# The Picht transformation and the convergence of electrostatic lenses

## Premises and ray equation

- Electrons (charge $-e$, mass $m$) are nonrelativistic and move towards $+z$. There is no magnetic field.
- The potential $\Phi(r,z)$ is static and rotationally symmetric. The region near the axis holds no charge: no space charge, foil or grid.
- $\Phi$ is zero where the electron would be at rest. The axial potential $V(z)=\Phi(0,z)$ then fixes the speed through $\tfrac12mv^2=eV$. We require $V>0$.
- Rays are paraxial and lie in a plane through the axis. The signed distance $r$ and the slope $r'$ are kept to first order. Primes mean $d/dz$.

Laplace's equation gives $\Phi=V-\tfrac14r^2V''+O(r^4)$, so the radial force is $e\,\partial\Phi/\partial r=-\tfrac12eV''r$. With $d/dt=v\,d/dz$, the radial acceleration obeys $m\ddot r=2eVr''+eV'r'$. Hence

$$r''+\frac{V'}{2V}\,r'+\frac{V''}{4V}\,r=0. \tag{1}$$

The force points towards the axis where $V''>0$ and away from it where $V''<0$. Between field-free regions $\int V''dz=0$, so a lens contains zones of both kinds.

## Picht transformation

Put $g=V'/V$, so that $V''/V=g'+g^2$, and define the reduced ray $R=rV^{1/4}$. Then

$$r'=V^{-1/4}\left(R'-\tfrac14gR\right),$$

$$r''=V^{-1/4}\left(R''-\tfrac12gR'-\tfrac14g'R+\tfrac1{16}g^2R\right).$$

In (1) the terms in $R'$ cancel, and so do those in $g'$. The coefficient of $g^2R$ is $\tfrac1{16}-\tfrac18+\tfrac14=\tfrac3{16}$:

$$R''+QR=0,\qquad Q=\frac3{16}\left(\frac{V'}{V}\right)^2\ge0. \tag{2}$$

Wherever there is an axial field, of either sign, the reduced ray bends towards the axis.

## General statement

Let $V=V_a$ for $z\le a$ and $V=V_b$ for $z\ge b$, with $V$ not constant in between. A ray enters parallel to the axis at height $r_a>0$, so $R=R_a>0$ and $R'=0$ at the entrance. Define the image-side focal length by the exit slope, $1/f=-r'_b/r_a$. Since $g=0$ outside the lens, integrating (2) gives

$$\frac1f=\left(\frac{V_a}{V_b}\right)^{1/4}\int_a^b Q\,\frac{R}{R_a}\,dz. \tag{3}$$

If $R$ stays positive in the lens, then $1/f>0$ and the ray crosses the axis behind it. Otherwise the ray meets the axis within the lens. In both cases it reaches the axis.

Measure the thickness of the lens by

$$\varepsilon=(b-a)P,\qquad P=\int_a^bQ\,dz,$$

and call the lens thin if $\varepsilon<1$. As long as $R>0$, (2) gives $R''\le0$ and hence $R\le R_a$. It follows that $R'\ge-PR_a$ and $R\ge(1-\varepsilon)R_a$. In a thin lens $R$ therefore cannot reach zero, and (3) is bounded on both sides:

$$1-\varepsilon\le\frac{f_0}{f}\le1,\qquad \frac1{f_0}=\frac3{16}\left(\frac{V_a}{V_b}\right)^{1/4}\int_a^b\left(\frac{V'}{V}\right)^2dz. \tag{4}$$

**Under the stated premises, a thin round electrostatic lens between field-free regions converges, whatever the sign of its electrode voltage.** As $\varepsilon\to0$, $f/f_0\to1$.

## Smallest model: one constant $Q$

Take three thin electrodes at $z=-L,\,0,\,L$. The axial potential is $V_0$ at the outer two and $V_0+U$ at the middle one, with $U>-V_0$ and $U\ne0$. Assume the profile

$$V(z)=V_0\exp\left[u\left(1-\frac{|z|}{L}\right)\right]\quad(|z|\le L),\qquad u=\ln\frac{V_0+U}{V_0},$$

with $V=V_0$ outside. With $k=u/L$, the first gap has $g=k$ and the second has $g=-k$.

Each kink of $V$ represents an open aperture. It is the limit of a rounded corner, with the paraxial limit taken first. Integrating (1) across a kink leaves $r$ continuous and gives

$$\Delta r'=-\tfrac14\,r\,\Delta g. \tag{5}$$

Thus $R'=V^{1/4}(r'+\tfrac14gr)$ is continuous: the reduced ray has no kinks.

Throughout $|z|<L$ the coefficient in (2) is the constant $Q=\omega^2$, and the reduced ray is a harmonic oscillation with total phase $\theta$:

$$\omega=\frac{\sqrt3\,|u|}{4L},\qquad\theta=2\omega L=\frac{\sqrt3}{2}|u|.$$

The ray that enters parallel is $R=R_a\cos\omega(z+L)$. On both sides of the lens $(R,R')=V_0^{1/4}(r,r')$, so the column $(r,r')$ is carried from entrance to exit by

$$M=\begin{pmatrix}\cos\theta&\omega^{-1}\sin\theta\\-\omega\sin\theta&\cos\theta\end{pmatrix}. \tag{6}$$

The focal length and, for $\theta\le\pi/2$, the position of the focus are

$$\frac1f=\frac{\theta\sin\theta}{2L},\qquad z_F=L+f\cos\theta. \tag{7}$$

Both depend on the voltage through $|u|$. Replacing the ratio $(V_0+U)/V_0$ by its reciprocal leaves them unchanged.

**Comparison with (4).** Here $b-a=2L$ and $P=2L\omega^2$, so

$$\varepsilon=\theta^2,\qquad\frac1{f_0}=\frac{3u^2}{8L},\qquad\frac{f_0}{f}=\frac{\sin\theta}{\theta}=1-\frac{\varepsilon}{6}+O(\varepsilon^2).$$

For $\varepsilon<1$ this ratio lies between $1-\varepsilon$ and $1$, as (4) requires.

## The same lens without the transformation

In a gap, (1) reads $r''+\tfrac12gr'+\tfrac14g^2r=0$, with solutions $e^{-gz/4}\cos\omega z$ and $e^{-gz/4}\sin\omega z$. Write $c=\cos\omega L$ and $s=\sin\omega L$. A gap and a kink have the matrices

$$S(g)=e^{-gL/4}\begin{pmatrix}c+\dfrac{gs}{4\omega}&\dfrac{s}{\omega}\\ -\dfrac{g^2s}{4\omega}&c-\dfrac{gs}{4\omega}\end{pmatrix},\qquad K(\Delta g)=\begin{pmatrix}1&0\\-\tfrac14\Delta g&1\end{pmatrix}.$$

Their product $K(k)\,S(-k)\,K(-2k)\,S(k)\,K(k)$ equals (6). Following the parallel ray through the five factors, to second order in $u$, gives these changes of slope:

| Element | $\Delta r'$ in units of $r_a/L$ |
|---|---|
| Entrance aperture | $-u/4$ |
| First gap | $-u^2/8$ |
| Middle aperture | $u/2-u^2/8$ |
| Second gap | $-u^2/8$ |
| Exit aperture | $-u/4$ |
| Sum | $-3u^2/8$ |

The terms linear in $u$, which carry the sign of the voltage, cancel. To first order the ray has height $r_a$ at the outer apertures and $r_a(1-u/4)$ at the middle one. For either sign of $u$ it is therefore farther from the axis where an aperture converges than where one diverges. This supplies one third of $1/f_0$, and the two gaps supply the rest.

## Numbers: one lenslet of a multibeam writer

Treat each lenslet of a microlens array as an isolated round lens with the model profile. The beam energy is 5 keV, so $V_0$ is 5000 V. The gap $L$ has the assumed value 0.5 mm. The results belong to this model.

| $U$ (V) | $u$ | $\varepsilon$ | $f$ (mm) | $f_0$ (mm) | $z_F$ (mm) |
|---|---|---|---|---|---|
| −2500 | −0.693 | 0.360 | 2.949 | 2.775 | 2.934 |
| −1000 | −0.223 | 0.0373 | 26.94 | 26.78 | 26.94 |
| 1000 | 0.182 | 0.0249 | 40.28 | 40.11 | 40.28 |
| 1250 | 0.223 | 0.0373 | 26.94 | 26.78 | 26.94 |

- All four settings are thin, and all converge with $f>f_0$.
- The second and fourth rows have reciprocal potential ratios, $4/5$ and $5/4$, and the same focal length.
- The second and third rows have equal $|U|$. The decelerating lens has the larger $|u|$ and is stronger by a factor of 1.49.

## Beyond the thin lens

Equation (6) holds for any $\theta$.

- At $\theta=\pi/2$ the focus reaches the exit aperture. The ratio $(V_0+U)/V_0$ is then $e^{\pm\pi/\sqrt3}$, that is 6.13 or 0.163. For larger $\theta$ the ray crosses the axis inside the lens, first at $z=-L+\pi/(2\omega)$.
- At $\theta=\pi$ the ray leaves parallel to the axis on the opposite side, and $1/f=0$. The ratio is $e^{\pm2\pi/\sqrt3}$, that is 37.6 or 0.0266.
- For $\pi<\theta<2\pi$ the part of the ray with $R<0$ dominates (3), and $1/f<0$.

The parallel ray thus reaches the axis for every allowed $U$, while a positive $1/f$ needs a further condition. The general condition $\varepsilon<1$, here $\theta<1$, is sufficient; the model keeps $1/f>0$ over the wider range $0<\theta<\pi$.

The exact power $L/f$ from (7) is compared with the thin-lens value $L/f_0$ as a function of the ratio $(V_0+U)/V_0$, the only parameter on which either depends. On the logarithmic axis both curves are symmetric about $U=0$, and $1/f$ falls short of $1/f_0$ by less than 16% in the thin range $\varepsilon<1$, between the ratios 0.315 and 3.17. Farther out the thin-lens value keeps growing, while the exact power passes through a maximum on each side and turns negative beyond $\theta=\pi$, reached at the ratios 0.0266 and 37.6.

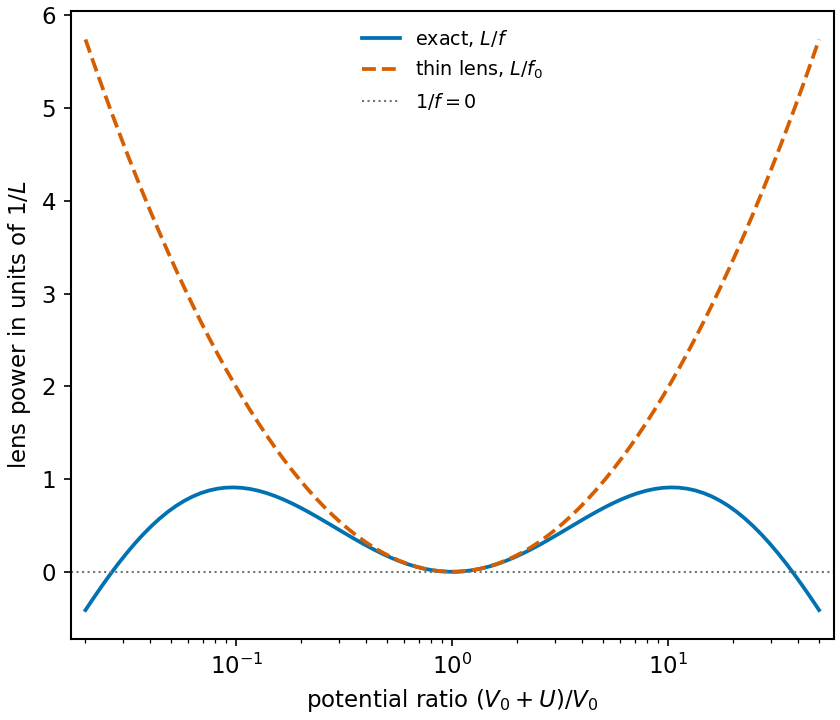

